**The result.** For site energies with density $e^{-E/E_m}/E_m$ on $E\ge 0$, the average of the Langmuir coverage at fixed $a=kT/E_m$, $0<a<1$, obeys

$$\theta\;\sim\;\frac{\pi a}{\sin \pi a}\,(K_0p)^a\qquad (K_0p\to 0).$$

The sign $\sim$ means that the ratio of the two sides tends to 1.

**On the symbols.** The system is a model gate oxide with defects, on which a process gas adsorbs molecularly and reversibly. Each site holds at most one molecule, and the sites do not interact. The energy $E$ is the binding energy in excess of that of the weakest site, so a larger $E$ means stronger binding. The equilibrium constant of a site is $K(E)=K_0e^{E/kT}$, with $k$ the Boltzmann constant and one $K_0$ for all sites; $K_0$ belongs to the weakest site and is taken at the temperature considered. With $x=K_0p$, the quantity to evaluate is

$$\theta=\int_0^\infty \frac{e^{-E/E_m}}{E_m}\,\frac{x e^{E/kT}}{1+x e^{E/kT}}\,dE .$$

The density integrates to 1, so $\theta$ is the occupied fraction of all sites.

## First derivation: scaling and a contour

**Where the power comes from.** Substitute $u=xe^{E/kT}$. Then $dE=kT\,du/u$. Since $E/E_m=a\ln(u/x)$, the weight becomes $e^{-E/E_m}=x^a u^{-a}$. The lower limit $E=0$ becomes $u=x$, and

$$\theta=a\,x^a\int_x^\infty\frac{u^{-a}}{1+u}\,du .$$

The factor $x^a$ stands outside, and the remaining pressure dependence sits in the lower limit.

**Why the lower limit may go to zero.** Near $u=0$ the integrand behaves as $u^{-a}$, which is integrable for $a<1$. At large $u$ it behaves as $u^{-1-a}$, which is integrable for $a>0$. So the integral tends to

$$I=\int_0^\infty\frac{u^{-a}}{1+u}\,du .$$

**The value of $I$.** Cut the complex plane along the positive real axis and define $u^{-a}$ with $0<\arg u<2\pi$. Integrate $u^{-a}/(1+u)$ around a keyhole contour whose outer circle runs anticlockwise.

- The outer circle of radius $R>1$ contributes at most $2\pi R^{1-a}/(R-1)$ in modulus, which vanishes as $R\to\infty$ because $a>0$.
- The inner circle of radius $r<1$ contributes at most $2\pi r^{1-a}/(1-r)$ in modulus, which vanishes as $r\to0$ because $a<1$.
- The upper edge of the cut gives $I$. The lower edge has phase $e^{-2\pi i a}$ and runs inward, so it gives $-e^{-2\pi i a}I$.
- The enclosed pole at $u=-1=e^{i\pi}$ has residue $e^{-i\pi a}$.

The residue theorem therefore gives

$$I\left(1-e^{-2\pi i a}\right)=2\pi i\,e^{-i\pi a},\qquad I=\frac{2\pi i}{e^{i\pi a}-e^{-i\pi a}}=\frac{\pi}{\sin\pi a}.$$

Multiplication by $a x^a$ yields the result.

**What "low pressure" has to mean.** Write $\theta_F=(\pi a/\sin\pi a)\,x^a$ and define the relative shortfall $\delta=1-\theta/\theta_F$. The part of $I$ that is absent from $\theta$ runs from 0 to $x$. There $1/(1+u)<1$, so this part is smaller than $x^{1-a}/(1-a)$. Hence

$$0<\delta<\frac{\sin\pi a}{\pi(1-a)}\,x^{1-a}.$$

As $a\to1$ at fixed $x$, this bound tends to 1, so a small $x$ alone does not make it small. A shortfall below a chosen $\eta$ is guaranteed by

$$x\le\left[\frac{\eta\,\pi(1-a)}{\sin\pi a}\right]^{1/(1-a)} .$$

## Second derivation: two series in the energy

**Split at the half-filled site.** Take $x<1$ and let $E_*=kT\ln(1/x)>0$. At this energy $Kp=1$, so the site is half filled. The fraction of sites with $E>E_*$ is $e^{-E_*/E_m}=x^a$. With $y=e^{(E-E_*)/kT}$ the occupancy is $y/(1+y)$, which expands as

$$\frac{y}{1+y}=\begin{cases}\displaystyle\sum_{n=1}^\infty(-1)^{n-1}y^n, & E<E_*,\\ \displaystyle\sum_{n=0}^\infty(-1)^n y^{-n}, & E>E_*.\end{cases}$$

**Why term-by-term integration is allowed.** Both series alternate with terms of decreasing size, so every partial sum lies between 0 and 1. The density is integrable, and dominated convergence applies. The single point $E=E_*$ has no weight.

**The integrals.** The strong sites give, for each $n\ge0$,

$$\int_{E_*}^\infty\frac{e^{-E/E_m}}{E_m}e^{-n(E-E_*)/kT}dE=\frac{a}{a+n}\,x^a .$$

The weak sites give, for each $n\ge1$,

$$\int_0^{E_*}\frac{e^{-E/E_m}}{E_m}e^{n(E-E_*)/kT}dE=\frac{a}{n-a}\left(x^a-x^n\right).$$

Attaching the signs and collecting the terms in $x^a$,

$$\theta=x^a S(a)-\sum_{n=1}^\infty(-1)^{n-1}\frac{a\,x^n}{n-a},$$

$$S(a)=1+a\sum_{n=1}^\infty(-1)^n\left[\frac1{a+n}+\frac1{a-n}\right]=1+2a^2\sum_{n=1}^\infty\frac{(-1)^n}{a^2-n^2}.$$

**The value of $S$.** Expand $\cos as$ on $-\pi\le s\le\pi$ in a Fourier series. Its coefficient of $\cos ns$, $n\ge1$, is

$$\frac1\pi\int_{-\pi}^{\pi}\cos as\,\cos ns\,ds=(-1)^n\,\frac{\sin\pi a}{\pi}\,\frac{2a}{a^2-n^2},$$

and its constant term is $\sin(\pi a)/(\pi a)$. The periodic continuation is continuous and piecewise smooth, so the series converges to the function. At $s=0$ it reads

$$1=\frac{\sin\pi a}{\pi a}\,S(a),\qquad S(a)=\frac{\pi a}{\sin\pi a}.$$

For $0<a<1$ the sum over $x^n$ with $n\ge1$ vanishes faster than $x^a$, which leaves the stated law. The first correction is $-a x/(1-a)$.

## Comments on the prefactor and the exponent

**Why the prefactor exceeds 1.** Filling every site above $E_*$ and none below would give $\theta=x^a$. The thermal occupancy adds molecules below $E_*$ and removes some above. At equal distance $\varepsilon$ from $E_*$, the occupancy below equals the vacancy above; both are $1/(1+e^{\varepsilon/kT})$. The density of sites is larger below, so the gain wins. With $t=\varepsilon/E_m$, the net gain divided by $x^a$ is, in the limit $x\to0$,

$$\int_0^\infty\frac{2\sinh t}{1+e^{t/a}}\,dt=\frac{\pi a}{\sin\pi a}-1>0 .$$

**What happens if the prefactor is dropped.** Fitting $\theta=(K'p)^a$ to the limiting law returns $K'=K_0(\pi a/\sin\pi a)^{1/a}$ instead of $K_0$. The exponent, and with it $E_m=kT/a$, is unaffected.

**Why Henry's law is missing.** As $x\to0$, the ratio $\theta/x$ rises to the mean of $e^{E/kT}$ over the sites. For $a>1$ this mean is $a/(a-1)$, and $\theta\sim ax/(a-1)$ is linear in pressure. For $a\le1$ the mean diverges, so $\theta/p$ grows without bound as $p\to0$. At $a=1$ the scaled integral gives $\theta=x\ln[(1+x)/x]$, which separates the two regimes.

**A model calculation.** Let $T=$ 300 K and $p=$ 0.1 Pa, with an assumed $K_0=$ 10⁻³ Pa$^{-1}$, so that $K_0p=$ 1.00 × 10⁻⁴. Three assumed values of $E_m$ are compared. The column $\theta$ is the numerical average over all sites, and the last column is the value of $K_0p$ below which the bound guarantees a shortfall under 1 %.

| $E_m$ / meV | $a$ | $\pi a/\sin\pi a$ | $\theta$ | $\theta_F$ | $\delta$ / % | sufficient $K_0p$ |
|---|---|---|---|---|---|---|
| 100 | 0.259 | 1.12 | 0.103 | 0.103 | 0.0337 | 0.00968 |
| 50 | 0.517 | 1.63 | 0.0138 | 0.0139 | 0.770 | 1.72 × 10⁻⁴ |
| 30 | 0.862 | 6.43 | 0.00168 | 0.00230 | 27.1 | 4.31 × 10⁻¹⁵ |

The three rows share the same $K_0p$, yet the shortfall in the last row is more than ten times that in the middle row. In the middle row, dropping the prefactor would multiply the inferred $K_0$ by 2.56. These numbers belong to the model.

The smaller $E_m$ is, the lower $K_0p$ must be before the average coverage comes close to the limiting law. The curves give the ratio $\theta/\theta_F$ against $K_0p$ at $T=$ 300 K for the three values of $E_m$ in the table, and the vertical line marks the table's $K_0p=$ 1.00 × 10⁻⁴.

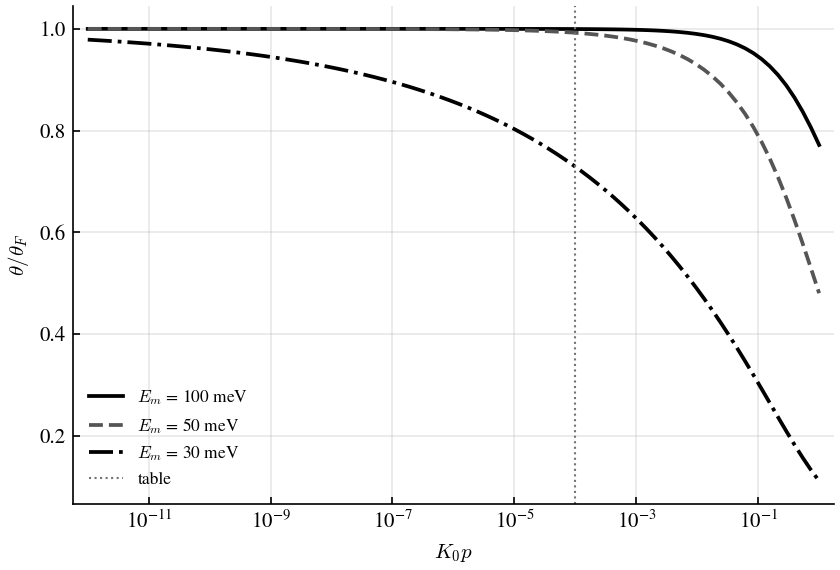

## What each route assumes

**Common premises.** Both routes use independent sites with Langmuir occupancy, one $K_0$ for all sites, the exponential density extending to infinite $E$, and equilibrium with the gas at pressure $p$. Both need $0<a<1$ for the Freundlich term to lead.

**The contour route** uses the analytic continuation of $u^{-a}$ and the decay of the two circular arcs, which requires $0<a<1$. Its scaled integral and its bound on $\delta$ hold for any $x>0$; the limit $x\to0$ enters at the end.

**The series route** requires $x<1$ from the start, so that $E_*$ lies inside the distribution. It uses dominated convergence and the convergence of a Fourier series, with no complex integration. Its expansion also holds for non-integer $a>1$, where the term $n=1$ leads and reproduces $\theta\sim ax/(a-1)$.